Dear colleague,

Three pairs of contact angle and line tension for n-octane on silanised silicon are enough to infer two parameters of the film potential and to test the model once. The readings below are made for this exercise and rounded as data are. They belong to three temperatures just below a first-order wetting transition, at liquid–vapour coexistence; ± denotes one standard error.

Surface tension: γ = 21.0 ± 0.3 mN/m

Reading 1: θ₁ = 1.0 ± 0.1°, τ₁ = 18.1 ± 0.6 pN
Reading 2: θ₂ = 5.0 ± 0.1°, τ₂ = 3.8 ± 0.6 pN
Reading 3: θ₃ = 2.0 ± 0.1°, τ₃ = 12.4 ± 0.6 pN

I use readings 1 and 2 for the inference and hold back reading 3. The errors are taken as independent, and γ and the two unknown parameters as common to the three temperatures. In all formulas θ is in radians.

1. FROM FILM POTENTIAL TO LINE TENSION

Let l(x) be the height of the liquid surface above the wall and W(l) the interface potential per area, with W(∞) = 0. The thin film beside the drop has thickness l_π, where W has its lowest value, S < 0. For small slopes, Young's equation gives S = −γθ²/2. Measured from the thin film, the energy per length of contact line is

E = ∫ [γ l′²/2 + V(l)] dx, with V(l) = W(l) − S.

Completing the square gives

γ l′²/2 + V = (γ/2)[l′ − √(2γV)/γ]² + √(2γV) l′.

The last term integrates to a value fixed by the end heights. The minimum therefore has l′ = √(2γV)/γ, and up to a height L it costs ∫ √(2γV) dl, taken from l_π to L.

The reference is a straight wedge of slope θ, extrapolated to the wall at l = 0. It costs γθ²/2 − S = γθ² per area over a width L/θ, hence γθL. Subtracting this and letting L → ∞ gives

τ = ∫ [√(2γV) − γθ] dl − γθ l_π, integrated from l_π to ∞.

This convention matters: extrapolating the wedge to the top of the thin film instead would remove the last term.

The signs of your readings already say something. If W were nowhere positive beyond l_π, then V ≤ −S, and neither term could be positive. Within this description, a positive τ requires W > 0 somewhere beyond the thin film.

2. A MODEL WITH TWO UNKNOWNS

I assume a narrow well at l = d, where W = S, and a repulsive tail W = A/l² for l > d, with A > 0. Then l_π = d. At S = 0 the thin film and the infinitely thick film have equal energy with a barrier between them, so the transition is first-order.

Define b by A = γb²/2, and let k = d/b and u = lθ/b. The integrand √(2γV) dl becomes γb [√(1 + u²)/u] du. With

F(u) = arsinh(1/u) − √(1 + u²), F′(u) = −√(1 + u²)/u,

the integral follows at once. Since −F(u) − u → 0 as u → ∞,

τ = γb F(kθ).

For θ → 0 this becomes τ ≈ γb [ln(2/(kθ)) − 1], which diverges as ln(1/θ). The tail sets this behaviour: at S = 0 the integrand falls as 1/l, and its integral to infinity diverges logarithmically.

3. THE INVERSION

Dividing the two readings removes γ and b:

τ₁/τ₂ = F(kθ₁)/F(kθ₂).

Let h(u) = √(1 + u²)/F(u), and write hᵢ = h(kθᵢ). While F > 0, h grows with u. The logarithm of the right-hand side has the derivative h₂ − h₁ > 0 with respect to ln k. The ratio tends to unity for k → 0 and rises to infinity where F(kθ₂) vanishes, so a measured ratio above unity fixes one k. Then b = τ₁/[γF(kθ₁)], d = kb and A = γb²/2.

4. HOW THE ERRORS CARRY THROUGH

Taking the differential of ln τᵢ gives

δτᵢ/τᵢ = δγ/γ + δb/b − hᵢ(δk/k + δθᵢ/θᵢ).

Collect the errors of each reading in εᵢ = δτᵢ/τᵢ + hᵢ δθᵢ/θᵢ, and set Δ = h₂ − h₁. Solving the two linear equations yields

δk/k = (ε₁ − ε₂)/Δ
δb/b = (h₂ε₁ − h₁ε₂)/Δ − δγ/γ
δd/d = [(1 + h₂)ε₁ − (1 + h₁)ε₂]/Δ − δγ/γ
δA/A = 2(h₂ε₁ − h₁ε₂)/Δ − δγ/γ

For independent errors the coefficients are squared and added, with

var εᵢ = (σ_τ/τᵢ)² + (hᵢσ_θ/θᵢ)².

Here h₁ = 0.479 and h₂ = 2.49. Two readings at nearly equal angles would make Δ small and amplify their independent errors.

5. WHAT THE READINGS GIVE

k = 5.17 ± 0.45
b = 0.41 ± 0.03 nm
d = 2.12 ± 0.34 nm
A = 11.1 ± 1.8 meV

These are parameters of the assumed potential. Reading 1 contributes more than reading 2 to the variance of b; for d the order is reversed. A better τ₁ or θ₁ therefore helps the tail strength most, while a better reading 2 has more to offer for the film thickness.

The errors of b and d are correlated, because both contain ε₁, ε₂ and δγ. For a quantity that depends on d/b, use the error of k directly. One such quantity is the height of the barrier at the edge of the well, A/d² = (γ/2)/k², which comes out as 0.39 ± 0.07 mN/m.

The small-slope premise can be checked with the result. The profile is steepest at l = d, where l′² = θ² + 1/k². At θ₂ this is 0.045, the quantity treated as small when √(1 + l′²) is expanded.

6. THE READING HELD BACK

At θ₃ the model predicts τ = 12.1 pN, against your 12.4 pN. With h₃ = h(kθ₃), the relative error of the prediction is

[(h₂ − h₃)ε₁ + (h₃ − h₁)ε₂]/Δ − h₃ δθ₃/θ₃.

The error of γ has cancelled. Including the error of τ₃ itself, the difference between reading and prediction is 0.3 ± 1.0 pN. It is smaller than its standard error, so this reading gives no reason to reject the model.

7. TWO FURTHER MEASUREMENTS

First, go closer to wetting. In the logarithmic regime, each halving of θ should raise τ by γb ln 2 = 6.0 ± 0.5 pN. This error also contains no δγ, because the line tensions determine the product γb.

Second, go further away. F has its zero at u = 0.663, so τ should change from positive to negative at θ = 7.4 ± 0.6°, beyond the largest angle in your list. The sign change belongs to the convention with the wedge extrapolated to the wall, so please reduce the new data in the same way.

θ is varied in the plot, on a logarithmic axis, while k = 5.17 and γb = 8.6 pN stay at the values inferred from readings 1 and 2. The reading held back lies close to the model curve. Towards small angles the curve joins the straight line of the logarithmic regime; towards large ones it drops below that line and crosses zero at 7.4°.

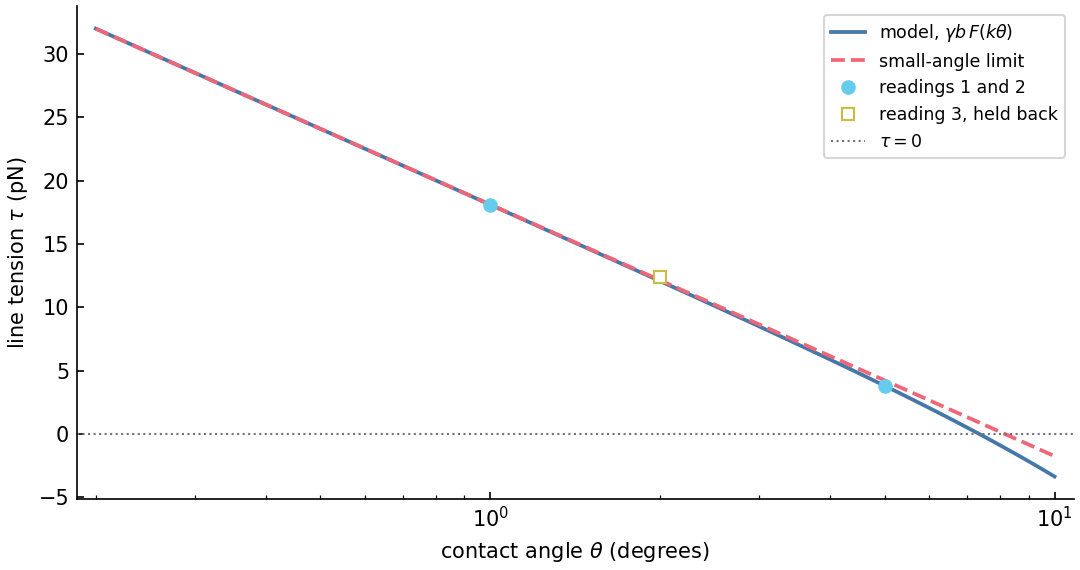

With best regards,
Clara